# Exponential shielding of the contact in a junction-barrier Schottky diode

In a junction-barrier Schottky diode the anode metal touches the n-type drift material in the gaps of a p-type grid. I want the field that reverse bias induces at the centre of such a contact, as a function of the gap width $w$ and the grid depth $d$. I first express this field through the potential at the mouth of the channel between two p walls. I then find that potential for a solvable grid and evaluate the result for a GaN geometry.

## 1. Premises and conventions

The grid consists of long parallel stripes, so the problem is two-dimensional. The coordinate $x$ runs across the stripes from the middle of a gap, and $y$ runs from the contact into the semiconductor. The channel is the rectangle $|x|<w/2$, $0<y<d$. The Schottky contact lies at $y=0$, the p walls at $x=\pm w/2$, and the mouth at $y=d$ opens onto the drift layer.

I call the back electrode the drain; in the diode it is the cathode. Reverse bias makes it positive with respect to the anode, whose potential I hold fixed. My premises are these.

- **P1.** The fields are static, and the semiconductor has a uniform, isotropic permittivity $\varepsilon$.
- **P2.** Each p region is an equipotential with a fixed rectangular boundary and is tied to the anode. Any built-in potential step between it and the contact is independent of bias.
- **P3.** I compare two reverse biases, at both of which the channel and the drift layer are depleted. The charge density $\rho$, including donors, polarisation charge and trapped charge, is the same at both.
- **P4.** The grid is periodic and mirror-symmetric about the middle of each gap.

## 2. Separating the drain-induced potential

Let $\psi_1$ and $\psi_2$ be the electrostatic potentials at the lower and the higher reverse bias. By P1 and P3 both obey Poisson's equation $\nabla^2\psi=-\rho/\varepsilon$ with the same right-hand side. Their difference $\phi=\psi_2-\psi_1$, which I call the drain-induced potential, therefore obeys Laplace's equation:

$$
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=0. \tag{1}
$$

The doping and the permittivity have dropped out. By P2 the built-in steps cancel in the difference too, and in this sense the walls are at the contact potential:

$$
\phi(x,0)=0,\qquad \phi(\pm w/2,\,y)=0\quad\text{for }0\le y\le d. \tag{2}
$$

The rest of the device acts on the channel through the potential along the mouth. I write

$$
\phi(x,d)=f(x),\qquad \phi_0=f(0),
$$

so that $\phi_0$ is the drain-induced mid-gap potential at the mouth. The profile $f$ is continuous, is even by P4, and vanishes at the walls.

I define the drain-induced field on the contact as

$$
F(x)=\left.\frac{\partial\phi}{\partial y}\right|_{y=0},\qquad F_c=F(0).
$$

Since the field vector is $-\nabla\phi$, a positive $F$ points from the semiconductor into the metal. The total contact field at the higher bias is the field at the lower bias plus $F$.

## 3. Modes of the channel

I look for product solutions $X(x)Y(y)$. Equation (1) separates into $X''=-\kappa^2X$ and $Y''=\kappa^2Y$. The even solution for $X$ is $\cos\kappa x$, and it vanishes at the walls when $\kappa w/2$ is an odd multiple of $\pi/2$. Hence

$$
\kappa=nk,\qquad k=\frac{\pi}{w},\qquad n=1,3,5,\dots
$$

The condition $Y(0)=0$ at the contact selects $Y=\sinh nky$. The gap width thus fixes both the transverse wavelength of each mode and its rate of change with depth. I normalise each mode at the mouth and superpose:

$$
\phi(x,y)=\sum_{n\ \mathrm{odd}}a_n\cos(nkx)\,\frac{\sinh nky}{\sinh nkd}. \tag{3}
$$

At $y=d$ this is the Fourier series of $f$. The cosines are complete for even functions on the gap and satisfy

$$
\int_{-w/2}^{w/2}\cos(nkx)\cos(n'kx)\,dx=\frac w2\,\delta_{nn'}.
$$

Multiplying the series by one cosine and integrating gives

$$
a_n=\frac4w\int_0^{w/2}f(x)\cos(nkx)\,dx. \tag{4}
$$

By the maximum principle, a harmonic function in the rectangle is fixed by its boundary values, so (3) is the solution.

The coefficients obey $|a_n|\le 2\max|f|$, and the ratio of hyperbolic sines in (3) is at most $e^{-nk(d-y)}$. The series and its derivatives therefore converge uniformly near the contact, and I may differentiate term by term:

$$
F(x)=\sum_{n\ \mathrm{odd}}\frac{nk\,a_n}{\sinh nkd}\cos nkx,\qquad
F_c=\sum_{n\ \mathrm{odd}}\frac{nk\,a_n}{\sinh nkd}. \tag{5}
$$

## 4. The fundamental mode

The term $n=1$ contributes to the centre field the amount

$$
F_1=\frac{\pi a_1}{w\sinh(\pi d/w)}. \tag{6}
$$

If the mouth carries the fundamental mode alone, then $f=\phi_0\cos kx$. Equation (4) gives $a_1=\phi_0$, and all other coefficients vanish. The contact field then varies as $\cos kx$ and peaks at the centre, where it equals

$$
\boxed{F_{\cos}=\frac{\pi\phi_0}{w\,\sinh(\pi d/w)}} \tag{7}
$$

This is the shielding law. It rests on P1 to P4 and on the cosine profile at the mouth.

To see what the walls achieve, I compare it with the field $\phi_0/d$ that the same potential would produce across a plane layer of thickness $d$:

$$
\frac{F_{\cos}}{\phi_0/d}=\frac{kd}{\sinh kd}<1. \tag{8}
$$

The reduction depends on the aspect ratio $d/w$. Writing out the hyperbolic sine displays the exponential:

$$
F_{\cos}=\frac{2\pi\phi_0}{w}\,\frac{e^{-\pi d/w}}{1-q},\qquad q=e^{-2\pi d/w}. \tag{9}
$$

As the channel deepens, $q$ tends to zero and the field at fixed $\phi_0$ decays with the characteristic length $w/\pi$.

## 5. A bound on the higher modes

For a general profile I need to know how much the terms $n\ge3$ can add. I introduce one more premise.

- **P5.** The mouth potential falls monotonically from $\phi_0>0$ at the centre to zero at each wall, and it is smooth between the walls.

I integrate (4) by parts. The boundary terms vanish because $\sin 0=0$ and $f(w/2)=0$, which leaves

$$
a_n=\frac{4}{n\pi}\int_0^{w/2}\bigl[-f'(x)\bigr]\sin(nkx)\,dx. \tag{10}
$$

By P5 the weight $-f'$ is non-negative, and its integral is $\phi_0$. For $0\le\theta\le\pi/2$ I have $|\sin n\theta|\le n\sin\theta$, which follows by induction from the addition theorem. Using this inequality in (10), and then $\sin kx\le1$ for $n=1$, I obtain

$$
|a_n|\le a_1,\qquad 0<a_1\le\frac4\pi\,\phi_0. \tag{11}
$$

Next, for $n=2j+1$,

$$
\frac{\sinh kd}{\sinh nkd}=q^{\,j}\,\frac{1-q}{1-q^{\,n}}\le q^{\,j}.
$$

I divide each higher term of (5) by $F_1$, apply both estimates, and sum with the geometric series and its derivative:

$$
\frac{|F_c-F_1|}{F_1}\le\sum_{j=1}^{\infty}(2j+1)\,q^{\,j}=\frac{q\,(3-q)}{(1-q)^2}\equiv B. \tag{12}
$$

The relative weight of the higher modes at the contact thus falls at least as fast as $e^{-2\pi d/w}$ in a deep channel. Combining (6), (11) and (12) gives

$$
F_c\le\frac{4\,(1+B)\,\phi_0}{w\,\sinh(\pi d/w)}. \tag{13}
$$

Exponential shielding therefore holds for every profile allowed by P5.

The bound (12) concerns $F_1$, which contains the Fourier amplitude $a_1$. The mid-gap potential is $\phi_0=a_1+a_3+\dots$, a sum in which the higher modes are undamped. Replacing $a_1$ by $\phi_0$ is a separate step, and its error need not vanish in a deep channel. To find that error, and to tie $\phi_0$ to the drift field, I need a solution that extends beyond the mouth.

## 6. A solvable grid

I complete the model with a last premise.

- **P6.** The p walls have zero width, so the period is $w$. The drift layer extends to large $y$, where the drain-induced field tends to a uniform value $F_0$.

By symmetry, $\partial\phi/\partial x=0$ on the lines $x=\pm w/2$ for $y>d$. With the abbreviations

$$
z=x+iy,\qquad C=\cosh kd,\qquad t=\tanh kd,\qquad m=\frac1{C^2}=1-t^2,
$$

I claim that the solution is

$$
\phi=\frac{F_0}{k}\,\operatorname{Im}\arcsin\!\left(\frac{\sin kz}{C}\right), \tag{14}
$$

on the principal branch. I check the conditions in turn.

1. The function $\sin kz$ maps the half-strip $|x|<w/2$, $y>0$ onto the upper half-plane, where the arcsine is analytic. Its imaginary part is harmonic, so (1) holds.
2. On the contact the argument of the arcsine is $\sin(kx)/C$, and on the walls it is $\pm\cosh(ky)/C$. Both are real and at most 1 in modulus, so the arcsine is real and (2) holds.
3. On $x=\pm w/2$ with $y>d$ the argument is real and exceeds 1 in modulus. The real part of the arcsine is then constant at $\pm\pi/2$, and the Cauchy–Riemann equations give $\partial\phi/\partial x=0$.
4. At large $y$, (14) tends to $F_0\,(y-k^{-1}\ln C)$, whose slope is $F_0$.

**Field on the contact.** For an analytic function, the $y$ derivative of the imaginary part equals the real part of the complex derivative. Applied to (14) at $y=0$, this gives

$$
F(x)=\frac{F_0\cos kx}{\sqrt{C^2-\sin^2kx}},\qquad F_c=\frac{F_0}{\cosh(\pi d/w)}. \tag{15}
$$

For $d=0$ the centre field is $F_0$, the field on a plane contact without a grid.

**Potential at the mouth.** At $y=d$, with $\theta=kx$, the argument of the arcsine is $\sin\theta+it\cos\theta$. I write the arcsine as $\alpha+i\beta$, so that

$$
\sin\alpha\cosh\beta=\sin\theta,\qquad \cos\alpha\sinh\beta=t\cos\theta.
$$

Eliminating $\alpha$ and setting $s=\sinh^2\beta$ gives $\cos^2\theta=s^2/(t^2-ms)$. The right-hand side rises monotonically from 0 to 1 as $s$ goes from 0 to $t^2$. The mouth potential therefore falls monotonically from the centre to the wall, and P5 is satisfied. Solving the quadratic for $s$, I find

$$
f=\frac{F_0}{k}\operatorname{arsinh}\sqrt s,\qquad
s=\frac12\left(\sqrt{m^2\cos^4\theta+4t^2\cos^2\theta}-m\cos^2\theta\right). \tag{16}
$$

At the centre $s=t^2$, so

$$
\phi_0=\frac{F_0w}{\pi}\operatorname{arsinh}t. \tag{17}
$$

**Error of the cosine profile.** Inserting (17) into (7) and dividing by (15) yields

$$
\frac{F_{\cos}}{F_c}=\frac{\operatorname{arsinh}t}{t}. \tag{18}
$$

Because $\operatorname{arsinh}t$ is concave for $t>0$ and vanishes at zero, this ratio decreases with depth. It runs from 1 for a shallow grid to $\ln(1+\sqrt2)$, or 0.881, for a deep one. For this grid the law (7) has the correct exponential rate and a prefactor that is low by at most 11.9 %.

**Amplitude of the fundamental.** By (5), $F_1$ is the first cosine coefficient of the contact field (15):

$$
F_1=\frac{4F_0}{\pi C}\int_0^{\pi/2}\frac{\cos^2\theta\,d\theta}{\sqrt{1-m\sin^2\theta}}
=\frac{4CF_0}{\pi}\bigl[E(m)-(1-m)K(m)\bigr]. \tag{19}
$$

Here $K$ and $E$ are the complete elliptic integrals of the first and second kind with parameter $m$, and I used $m\cos^2\theta=(1-m\sin^2\theta)-(1-m)$. The integral exceeds $\pi/4$ and tends to it as $m\to0$. Thus $F_1$ lies above $F_c$ and approaches it in a deep channel, in agreement with (12). Equation (6) then gives $a_1=F_1\sinh(kd)/k$.

## 7. Numerical illustration: an Mg-implanted GaN grid

I take a grid with gaps of 2 µm and a depth of 1 µm, and a bias step that raises the drift field by 1.5 MV/cm. I assume that the Mg-implanted regions act as the equipotential walls of P2 and P6 and that P1 and P3 hold. The numbers belong to this model, in which no material constant of GaN enters.

The decay length $w/\pi$ is 0.637 µm and $kd$ is 1.57. Equation (17) gives a mid-gap potential $\phi_0$ of 78.5 V. Across a plane layer of thickness $d$ this potential would produce 0.785 MV/cm. The walls multiply that field by the factor (8), which is 0.683, and so give the first entry below.

| Evaluation of the centre field | Field (MV/cm) | Fraction of $F_0$ |
|---|---|---|
| Fundamental mode with amplitude $\phi_0$, Eq. (7) | 0.535 | 0.357 |
| Fundamental mode with amplitude $a_1$, Eq. (19) | 0.610 | 0.407 |
| All modes, Eq. (15) | 0.598 | 0.399 |

The mode amplitudes account for the differences. The fundamental has an amplitude $a_1$ of 89.4 V, and (4) with (16) gives −15.4 V for $a_3$. The negative third harmonic pulls $\phi_0$ below $a_1$, and (7) comes out 10.4 % below the full centre field. At the contact the higher modes together amount to 2.1 % of $F_1$, within the bound $B$ of 14 %.

In this model the grid lowers the drain-induced field at the Schottky centre from 1.5 MV/cm to 0.598 MV/cm, a factor of 2.51. By (15), a tenfold reduction at the same gap requires a depth $(w/\pi)\operatorname{arcosh}10$, which is 1.91 µm.

Equation (15) gives the centre field at any depth, and I plot it against $d$ on a logarithmic field axis together with (7) and (19), for $w$ = 2 µm and $F_0$ = 1.5 MV/cm. The full field $F_c$ starts at $F_0$ and bends over into an exponential decay with the length $w/\pi$, where the fundamental $F_1$ merges with it from above. The shielding law (7) agrees with $F_c$ for a shallow grid and runs parallel to it for a deep one, low by at most 11.9 %.

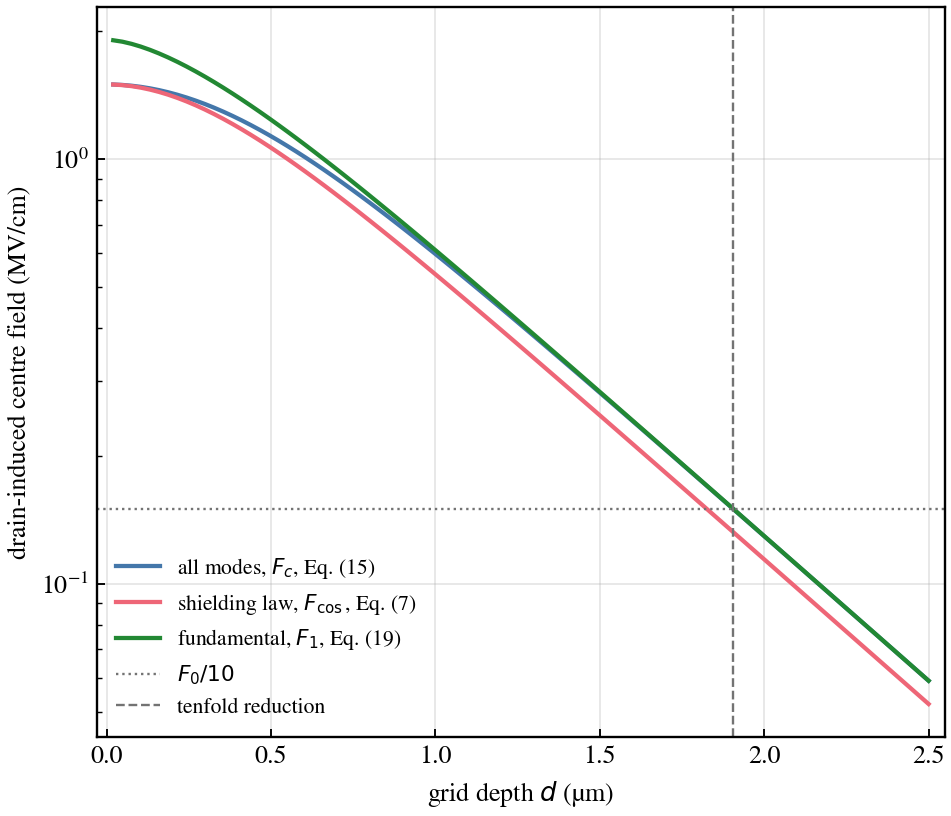

